Dear colleague,

A charge-radius difference extracted from an optical isotope shift comes out too low when the heavier isotope is the more polarisable one and the polarisation energy is left out. Below is that faulty extraction for a model of the Be⁺ 2S–2P line, followed by its repair.

## Conventions and data

Isotope A is the lighter reference and isotope B the heavier one. I write $\delta X = X_B - X_A$ for differences between isotopes and $\Delta X = X(2P) - X(2S)$ for differences between electronic states. The transition frequency is $\nu = \Delta E/h$, and $\langle r^2\rangle$ is the mean-square nuclear charge radius. Formulas are in atomic units, so that energies convert to frequencies through $E_h/h$. The frequencies are hyperfine centroids of the same fine-structure component, with second-order hyperfine shifts removed.

The model ion has three electrons, and isotope B is assumed to carry a loosely bound neutron.

| Quantity | Value | Status |
|---|---|---|
| nuclear charge $Z$ | 4 | given |
| nuclear masses $M_A$, $M_B$ | 9.01 amu, 11.02 amu | given |
| field coefficient $C$ | −17 MHz/fm² | assumed |
| measured shift $\delta\nu_{\rm exp}$ | 30005.00 MHz | made-up reading |
| its uncertainty | 0.02 MHz | made-up |
| calculated mass shift $\delta\nu_{\rm mass}$ | 30000.00 MHz | assumed |

## The wrong attempt

**This derivation is wrong, and so is its answer.**

*Step 1.* For a point nucleus of mass $M$, expand the transition frequency in $m/M$, where $m$ is the electron mass:

$$\nu_{\rm pt}(M) = \nu_0 + \frac{m}{M}\,\nu_1 + \left(\frac{m}{M}\right)^2 \nu_2 + \dots$$

Each coefficient is itself a series in $\alpha$. The term $\nu_0$ is the same for both isotopes and cancels. What remains is

$$\delta\nu_{\rm mass} = -\frac{m\,\delta M}{M_A M_B}\,\nu_1 + \dots$$

*Step 2.* Give the nucleus a charge distribution with form factor $F(q) = 1 - q^2\langle r^2\rangle/6 + \dots$ The change of the electron–nucleus potential has the Fourier transform

$$\delta V(q) = \frac{4\pi Z}{q^2}\,[1 - F(q)] \;\to\; \frac{2\pi}{3} Z\langle r^2\rangle \qquad (q \to 0).$$

To leading order in nuclear size over atomic size, this is a contact interaction. It contributes $C\langle r^2\rangle$ to the transition, with

$$C = \frac{2\pi}{3}\, Z\, \Delta\Big\langle \sum_i \delta^3(\mathbf r_i)\Big\rangle .$$

The density is taken at infinite nuclear mass, so $C$ is common to both isotopes.

*Step 3.* The isotopes differ in mass and in charge radius and in nothing else that the electrons feel. Therefore

$$\delta\nu_{\rm exp} = \delta\nu_{\rm mass} + C\,\delta\langle r^2\rangle .$$

*Step 4.* Solving for the radius difference gives

$$\delta\langle r^2\rangle = \frac{\delta\nu_{\rm exp} - \delta\nu_{\rm mass}}{C}.$$

The numbers give $\delta\langle r^2\rangle =$ −0.294 fm². **This is the wrong answer.**

## The symptom

Suppose that elastic electron scattering on the same two model nuclei, with its own polarisation corrections removed, gives an assumed value of −0.280 fm² with an assumed uncertainty of 0.003 fm². The optical value lies lower by 0.0141 fm². That is 4.4 times the combined uncertainty, in which the frequency reading is included and the two uncertainties are added in quadrature.

Three suspects can be examined with the formulas already written.

- **The frequency reading.** It would have to be off by 0.240 MHz, against an uncertainty of 0.02 MHz.
- **Uncalculated QED terms for a point nucleus.** Any such term in $\nu_0$ cancels. A missing piece $X$ in $\nu_1$ enters the shift multiplied by $m\,\delta M/(M_A M_B) =$ 1.11 × 10⁻⁵. To account for the discrepancy, $X$ would have to reach 2.2 × 10⁴ MHz in magnitude. An assumed missing piece of 1000 MHz moves the radius difference by 6.5 × 10⁻⁴ fm².
- **The coefficient $C$.** Relativistic and QED corrections to the finite-size term multiply $\delta\langle r^2\rangle$ and carry no factor $m/M$, so the cancellation in Step 1 does not remove them. To account for the discrepancy, $|C|$ would have to be larger by 5.0 percent.

The sign of the discrepancy points to a further possibility: an extra attraction between the electrons and nucleus B. Such an attraction binds the 2S state more strongly than the 2P state if it acts at the nucleus, because $C<0$ means that 2S has the larger electron density there. It raises $\nu_B$, and Step 4 then misreads the rise as a smaller nucleus.

## The faulty line

The fault is in Step 3. A nucleus also has internal degrees of freedom. The electric field of an electron displaces the charged core against the loosely bound neutron, and the induced dipole lowers the energy.

A limiting case shows the failure without any scattering data. Take two nuclei with equal $\langle r^2\rangle$ but different polarisabilities. Their frequency difference is not equal to the mass shift, so Step 4 returns a nonzero $\delta\langle r^2\rangle$ where the correct value is zero.

## The mended derivation

Let $\alpha_E$ be the static electric dipole polarisability of the nucleus, expressed as a volume. An electron at distance $r$ produces a field $1/r^2$ at the nucleus, and the induced-dipole energy is $-\alpha_E/(2r^4)$. This form diverges too strongly at the origin to have a finite expectation value in an S state. The model therefore uses a potential with an assumed cut-off length $b$, which stands for the finite response of the nucleus and the relativistic motion of the electron at short distance:

$$W(r) = -\frac{\alpha_E}{2\,(r^2+b^2)^2}.$$

Its volume integral follows from the substitution $r = b\tan t$:

$$\int W\,d^3r = -\frac{2\pi\alpha_E}{b}\int_0^{\pi/2}\sin^2 t\,dt = -\frac{\pi^2\alpha_E}{2b}.$$

The squared total field also contains cross terms between different electrons. Their expectation values stay finite as $b\to 0$, whereas the one-electron terms grow as $1/b$. To leading order in $Zb/a_0$ the cross terms drop out, and the electron density may be taken at the nucleus. The polarisation contribution to the transition is then

$$\nu_{\rm pol} = -\frac{\pi^2\alpha_E}{2b}\,\Delta\Big\langle \sum_i \delta^3(\mathbf r_i)\Big\rangle = -C\,\frac{3\pi\,\alpha_E}{4Zb}.$$

The second form uses the definition of $C$ from Step 2. Since $C<0$, the contribution is positive.

With the same $b$ for both isotopes, Step 3 becomes

$$\delta\nu_{\rm exp} = \delta\nu_{\rm mass} + C\,\delta\langle r^2\rangle + \delta\nu_{\rm pol},$$

and the radius difference is

$$\boxed{\;\delta\langle r^2\rangle = \frac{\delta\nu_{\rm exp} - \delta\nu_{\rm mass} - \delta\nu_{\rm pol}}{C} = \frac{\delta\nu_{\rm exp} - \delta\nu_{\rm mass}}{C} + \frac{3\pi\,\delta\alpha_E}{4Zb}\;}$$

The first equality holds for any calculated $\delta\nu_{\rm pol}$. The second belongs to the cut-off model.

## The size of the error

Take assumed polarisabilities of 0.2 fm³ for A and 4 fm³ for B, and an assumed cut-off length of 150 fm. The coefficient $C$ corresponds to a density difference $\Delta\langle\sum_i\delta^3(\mathbf r_i)\rangle$ of −0.864 in units of $a_0^{-3}$. The omitted frequency is then $\delta\nu_{\rm pol} =$ 0.254 MHz.

| | $\delta\langle r^2\rangle$ in fm² |
|---|---|
| polarisation omitted (wrong) | -0.2941 |
| polarisation included | -0.2792 |
| wrong minus mended | -0.0149 |

The mended value agrees with the scattering value within the combined uncertainty. The omission costs 13 times the uncertainty of your frequency reading, so repeating the measurement with a smaller statistical error would sharpen the wrong answer without moving it towards the right one.

For the radius itself, assume a reference radius of 2.5 fm for A. Isotope B then has a radius of 2.4435 fm. The wrong attempt gives 2.4405 fm.

The leading-order treatment takes the electron density as constant over the range of $W$. To estimate what this leaves out, let the density difference fall as $e^{-2Zr/a_0}$, which has the slope at the nucleus required by Kato's cusp condition. The polarisation term is then multiplied by

$$f = \frac{4}{\pi}\int_0^{\pi/2}\sin^2 t\;e^{-2(Zb/a_0)\tan t}\,dt,$$

which equals 0.892 here. The correction to $\delta\langle r^2\rangle$ shrinks by 0.0016 fm², and the mended value still agrees with the scattering value within the combined uncertainty.

The cut-off length $b$ is varied in the plot of the extracted $\delta\langle r^2\rangle$, with the polarisabilities held at 0.2 fm³ for A and 4 fm³ for B. Both mended curves fall towards the wrong value as $b$ grows, and they cross the scattering value on either side of the assumed $b =$ 150 fm. The factor $f$ lowers the curve only slightly, whereas the choice of $b$ matters much more over the range shown.

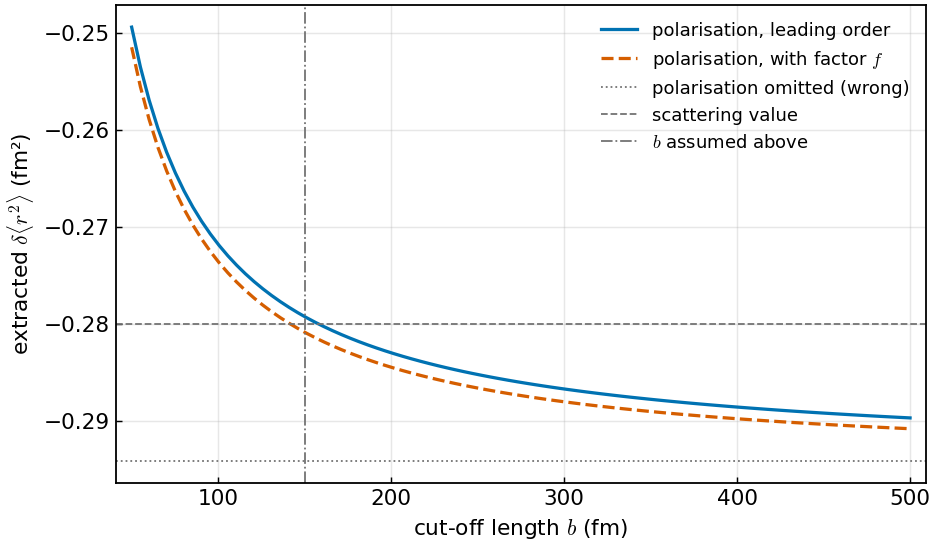

## What a second line can and cannot tell you

In the boxed result the last term contains neither $C$ nor any other property of the transition. At leading order, a second transition in the same ion therefore reproduces the same wrong radius difference. Agreement between two lines tests the readings and the mass shifts, but it cannot separate $\delta\langle r^2\rangle$ from $\delta\alpha_E$. For a given $b$, an independent value of either one yields the other through the boxed result.

When you extract the radius, please subtract $\delta\nu_{\rm pol}$ alongside $\delta\nu_{\rm mass}$ before dividing by $C$, and carry three theoretical uncertainties separately: the mass-suppressed point-nucleus terms, the fractional uncertainty of $C$, and the polarisation shift. The last has no factor $m\,\delta M/(M_A M_B)$ to reduce it.